# Reading step energies from the outline of an island

**Student:** I have the outline of a one-layer island on Ag(110), and I'm supposed to get the step free energy per length, $\beta(\theta)$, out of it. What exactly am I given?

**Lecturer:** Readings made for this exercise and rounded as data are. Put $x$ along $[1\bar10]$ and $y$ along $[001]$, with the origin at the island's centre. The angle $\theta$ runs from $x$ to the outward normal of the step, so

$$\mathbf n=(\cos\theta,\sin\theta),\qquad \mathbf t=(-\sin\theta,\cos\theta).$$

At three places on the outline you judged the normal to point along $\theta=0°$, $45°$ and $90°$. You recorded each contact point and projected it on the fixed direction $\mathbf n$. At $45°$ you also recorded the offset $v=-\mathbf r\cdot\mathbf t$.

| Reading | Value (nm) |
|---|---|
| $a=\mathbf r\cdot\mathbf n$ at $0°$ | 6.7 |
| $h=\mathbf r\cdot\mathbf n$ at $45°$ | 6.3 |
| $b=\mathbf r\cdot\mathbf n$ at $90°$ | 4.9 |
| $v=-\mathbf r\cdot\mathbf t$ at $45°$ | 1.7 |

Each has an independent standard error $\sigma=$ 0.05 nm. Your judgement of the normal's direction has a standard error of 2°. The temperature is 200 K, taken as free of error. The island neither grows nor shrinks when the adatom density is $s=$ 1.26 ± 0.01 times the density in equilibrium with a straight step.

**Student:** And the model?

**Lecturer:** Silver is fcc (listed by D. N. Blaschke), so the (110) surface has mirror lines along $x$ and $y$. They allow only cosines of even multiples of $\theta$. We assume that the series stops at the third term:

$$\beta(\theta)=b_0+b_2\cos2\theta+b_4\cos4\theta .$$

The adatoms form an ideal dilute gas, and the energy of the edge is the integral of $\beta$ along it. The area per atom is an assumed round value, $\Omega=$ 0.12 nm². The energies we infer therefore belong to this model island. Your unknowns are $b_0$, $b_2$ and $b_4$.

## From outline to energy

**Student:** Then it's easy. $\beta$ in a direction is proportional to the distance from the centre to the edge in that direction.

**Lecturer:** Let's derive what it is proportional to. Extend $\beta$ to vectors $\mathbf p=p\,\mathbf n$ of any length by $f(\mathbf p)=p\,\beta(\theta)$, and define

$$\boldsymbol\xi=\nabla_{\mathbf p}f=\beta\,\mathbf n+\beta'\,\mathbf t .$$

Since $d\mathbf n/d\theta=\mathbf t$ and $d\mathbf t/d\theta=-\mathbf n$,

$$\boldsymbol\xi\cdot\mathbf n=\beta,\qquad \frac{d\boldsymbol\xi}{d\theta}=(\beta+\beta'')\,\mathbf t,\qquad \mathbf n\cdot d\boldsymbol\xi=0 .$$

**Student:** That's calculus. Where is the island?

**Lecturer:** In the free energy. Let $\Delta\mu$ be the chemical potential of an adatom minus that of an atom in a layer bounded by a straight step. For an island of area $A$,

$$G=\oint\beta\,dl-kA,\qquad k=\frac{\Delta\mu}{\Omega}.$$

Run around the edge counterclockwise with a parameter $\tau$, and let dots mean $d/d\tau$. The vector $\mathbf p=(\dot y,-\dot x)$ points outward and has the length $dl/d\tau$, so the edge energy is $\oint f(\mathbf p)\,d\tau$. Displace the edge by $(\delta x,\delta y)$ and integrate by parts:

$$\delta\oint f\,d\tau=\oint(\xi_x\,\delta\dot y-\xi_y\,\delta\dot x)\,d\tau=\oint(\dot\xi_y\,\delta x-\dot\xi_x\,\delta y)\,d\tau .$$

The area changes by

$$\delta A=\oint(\dot y\,\delta x-\dot x\,\delta y)\,d\tau .$$

In equilibrium $\delta G=0$ for every displacement, which requires $\dot{\boldsymbol\xi}=k\,\dot{\mathbf r}$. With the origin at the centre,

$$\boxed{\;\mathbf r=\frac{\Omega}{\Delta\mu}\,\boldsymbol\xi\;}$$

**Student:** My notes have $2\Omega/\Delta\mu$.

**Lecturer:** Those are for a three-dimensional crystal, where $\Omega$ is a volume and $\Delta\mu=\Omega\,\mathrm{div}_s\boldsymbol\xi$. Put $\boldsymbol\xi=c\,\mathbf r$. The surface divergence of $\mathbf r$ is 2, hence $c=\Delta\mu/2\Omega$. Along a line the counterpart is $\mathbf t\cdot d\mathbf r/dl=1$, and the 2 is gone.

**Student:** So which distance gives $\beta$?

**Lecturer:** Project the boxed equation on $\mathbf n$: $\mathbf r\cdot\mathbf n=\beta/k$. That is the distance from the centre to the *tangent*. The edge point itself also has a component $\beta'/k$ along $\mathbf t$. Your rule drops it.

## The inversion

**Student:** Fine, I use the projections. With $B_i=b_i/k$, which are lengths, I get

$$a=B_0+B_2+B_4,\qquad h=B_0-B_4,\qquad b=B_0-B_2+B_4 .$$

Solving,

$$B_0=\frac{a+b}{4}+\frac h2,\qquad B_2=\frac{a-b}{2},\qquad B_4=\frac{a+b}{4}-\frac h2 .$$

That gives $B_0=$ 6.05 nm, $B_2=$ 0.900 nm and $B_4=$ −0.250 nm.

**Lecturer:** Now see what your first rule would have done. On the outline with these values, the ray from the centre at $45°$ meets the edge at 5.86 nm. Put that in place of $h$ and $B_4$ becomes −0.0298 nm, less than a quarter of its proper size.

Midway between the mirror lines, the distance to the edge falls clearly below the distance to the tangent, while on the mirror lines themselves the two agree. Both distances are plotted against the direction of the ray or the normal, for $B_0=$ 6.05 nm, $B_2=$ 0.900 nm and $B_4=$ −0.250 nm. Your three projections lie on the tangent curve, which is the one proportional to $\beta$.

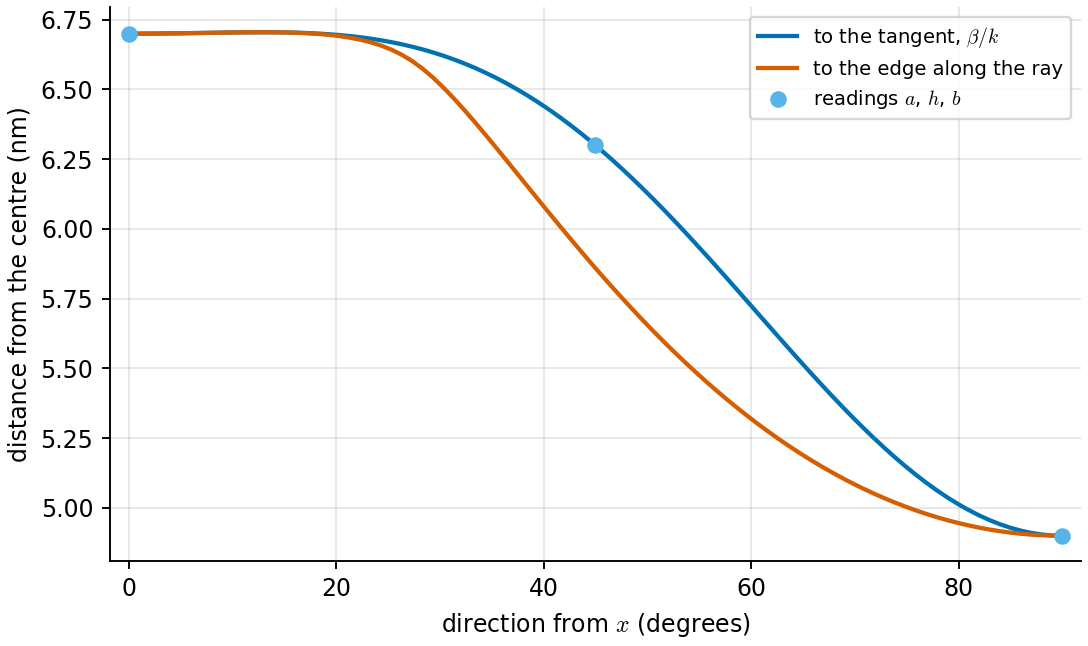

**Student:** Point taken. For the energies I need $k$. The adatom gas is ideal, so

$$\Delta\mu=k_BT\ln s,\qquad k=\frac{k_BT\ln s}{\Omega}.$$

I find $\Delta\mu=$ 3.98 meV and $k=$ 0.0332 eV/nm². Multiplying, $b_0=$ 0.201 eV/nm, $b_2=$ 0.0299 eV/nm and $b_4=$ −0.00830 eV/nm. Done?

**Lecturer:** Does this $\beta$ give a smooth outline without corners?

**Student:** Do I have to care?

**Lecturer:** You assumed one contact point per direction. From $k\,d\mathbf r=(\beta+\beta'')\,\mathbf t\,d\theta$, the radius of curvature is

$$\rho(\theta)=\frac{\beta+\beta''}{k}=B_0-3B_2\cos2\theta-15B_4\cos4\theta .$$

It must stay positive. Write $c=\cos2\theta$:

$$\rho=B_0+15B_4-3B_2c-30B_4c^2 .$$

Your $B_4$ is negative, so this parabola opens upward. Its minimum lies at $c=-B_2/(20B_4)$ and equals

$$\rho_{\min}=B_0+15B_4+\frac{3B_2^2}{40B_4}.$$

**Student:** That is 2.06 nm, which is positive. The outline is convex.

## Can the readings be trusted?

**Student:** But something bothers me. I judged by eye where the normal points along $45°$, and I could be off by 2°. Doesn't that spoil $h$?

**Lecturer:** Use the theorem. If you pick the point whose normal is at $\theta+\delta$, how does it move?

**Student:** By $\rho\,\delta$ along $\mathbf t$, because $\mathbf n\cdot d\boldsymbol\xi=0$. So the projection on the fixed $\mathbf n$ doesn't change to first order.

**Lecturer:** And to second order it changes by $-\rho\,\delta^2/2$. In terms of your readings the radii are

$$\rho(0°)=8h-5a-2b,\quad \rho(45°)=4(a+b)-7h,\quad \rho(90°)=8h-2a-5b,$$

or 7.10 nm, 2.30 nm and 12.5 nm. For $\delta$ equal to its standard error, the largest of the three shifts is 0.00762 nm, less than a fifth of $\sigma$. We leave it out of the error budget.

**Student:** Still, three readings and three unknowns. The fit would succeed with any numbers, so it proves nothing.

**Lecturer:** Correct, and that is why you have $v$. We haven't used it yet. What does the model predict?

**Student:** $v=-\beta'(45°)/k$. The derivative of $\cos4\theta$ vanishes there, so $v=2B_2=a-b$, which is 1.80 nm. I read 1.7 nm. They disagree!

**Lecturer:** By how much, compared with the error?

**Student:** The prediction has variance $2\sigma^2$ and the reading has $\sigma^2$. And here the misjudged direction does enter at first order, as $\rho(45°)\,\sigma_\theta$ with $\sigma_\theta$ in radians:

$$\sigma_{\rm diff}=\sqrt{3\sigma^2+\rho(45°)^2\sigma_\theta^2}.$$

That's 0.118 nm, against a difference of 0.100 nm. So they agree within one standard error, and the model is confirmed.

**Lecturer:** It has passed one test. A term $b_6\cos6\theta$ would change the prediction, since its derivative at $45°$ is $6b_6$. It would also change $a-b$, to $2(B_2+B_6)$, while $v$ would become $2B_2-6B_6$. So $a-b-v=8B_6$, and your readings give $B_6=$ 0.0125 ± 0.0148 nm if that one term is added. Zero is compatible with the data.

## How errors carry through

**Student:** Then the errors of the $b_i$. I'd put the same percentage on all three.

**Lecturer:** Try it by parts. First the lengths, to first order in the errors.

**Student:** Squaring the coefficients of $a$, $h$ and $b$:

$$\sigma^2_{B_0}=\sigma^2_{B_4}=\tfrac38\sigma^2,\qquad \sigma^2_{B_2}=\tfrac12\sigma^2 .$$

**Lecturer:** Keep the covariance too: $\mathrm{cov}(B_0,B_4)=-\sigma^2/8$, because $h$ enters them with opposite signs. Now the scale.

**Student:** $k$ is proportional to $\ln s$, so

$$\frac{\sigma_k}{k}=\frac{\sigma_s}{s\ln s}.$$

That's 3.43 %, although $s$ itself is known to 0.794 %.

**Lecturer:** The logarithm is small, and you divide by it. The errors of $k$ and $B_i$ are independent, so

$$\left(\frac{\sigma_{b_i}}{b_i}\right)^2=\left(\frac{\sigma_{B_i}}{B_i}\right)^2+\left(\frac{\sigma_k}{k}\right)^2 .$$

**Student:** Here is my table.

| Parameter | Value (eV/nm) | Standard error (eV/nm) | Share from lengths (%) | Share from scale (%) |
|---|---|---|---|---|
| $b_0$ | 0.201 | 0.00697 | 0.506 | 3.43 |
| $b_2$ | 0.0299 | 0.00156 | 3.93 | 3.43 |
| $b_4$ | −0.00830 | 0.00106 | 12.2 | 3.43 |

The shares are relative errors, to be added in squares. So my single percentage was wrong: the scale limits $b_0$, and the lengths limit $b_4$.

**Lecturer:** What would you report if someone doubted the assumed $\Omega$?

**Student:** Ratios. Every $b_i$ carries the same factor $k$, so $\Omega$ and $s$ both cancel. For instance,

$$\frac{\beta(0°)}{\beta(90°)}=\frac ab ,$$

which is 1.37 ± 0.017.

**Lecturer:** One last quantity: the stiffness $\tilde\beta=\beta+\beta''$ at $0°$.

**Student:** $\tilde\beta(0°)=k\,(8h-5a-2b)$. Oh, those coefficients are large. The length error is $\sigma\sqrt{64+25+4}=\sqrt{93}\,\sigma$.

**Lecturer:** Two derivatives multiply the fourth harmonic by 16, and its error with it. Finish.

**Student:** With the scale error included, $\tilde\beta(0°)=$ 0.236 ± 0.018 eV/nm. In relative terms that's worse than $b_0$, from the same readings.